# Finding the interaction strength from contact

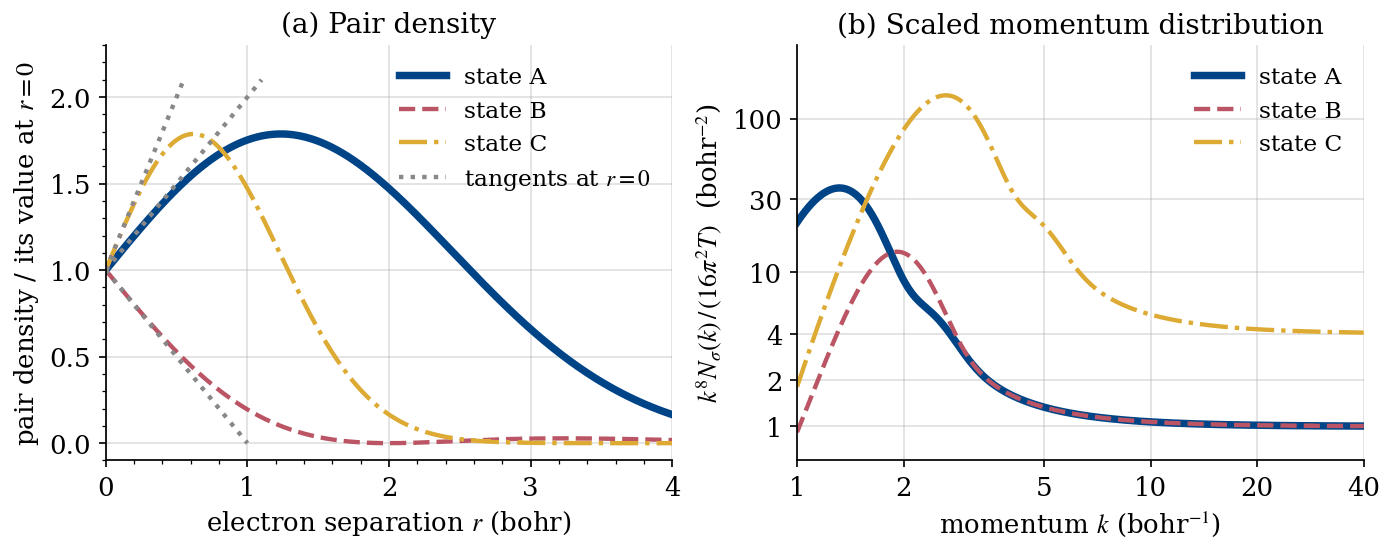

Two opposite-spin electrons in a harmonic trap repel or attract through a model potential $\lambda/r$, with $r$ their separation. Real electrons have $\lambda=1$ bohr$^{-1}$. The three states are exact solutions with different $\lambda$. A and B share the same trap, while C sits in a tighter one; B is an excited state. How can $\lambda$ be recovered from the curves?

Near contact, the potential forces the wave function to vary as $1+\lambda r/2$, whatever the trap or the energy. Squaring gives a pair density that starts as $1+\lambda r$, so the initial slope in panel (a) is $\lambda$ itself. The tangent to B falls from 1 to 0 within 1 bohr: $\lambda=-1$ bohr$^{-1}$, an attraction.

Panel (b) offers a second route. The kink at $r=0$ produces momentum amplitudes proportional to $\lambda/k^4$. The momentum distribution $N_\sigma$ of either spin, multiplied by $k^8$ and divided by $16\pi^2$ and the total contact density $T$, therefore levels off at $\lambda^2$. This is why A and B merge: squaring has erased the sign.

For C, take the square root of the level at the far right and compare it with the slope of the steepest dotted line. They agree. At $k=5$ bohr$^{-1}$, the same recipe would give $\sqrt{20}\approx4.5$ bohr$^{-1}$, more than twice that slope.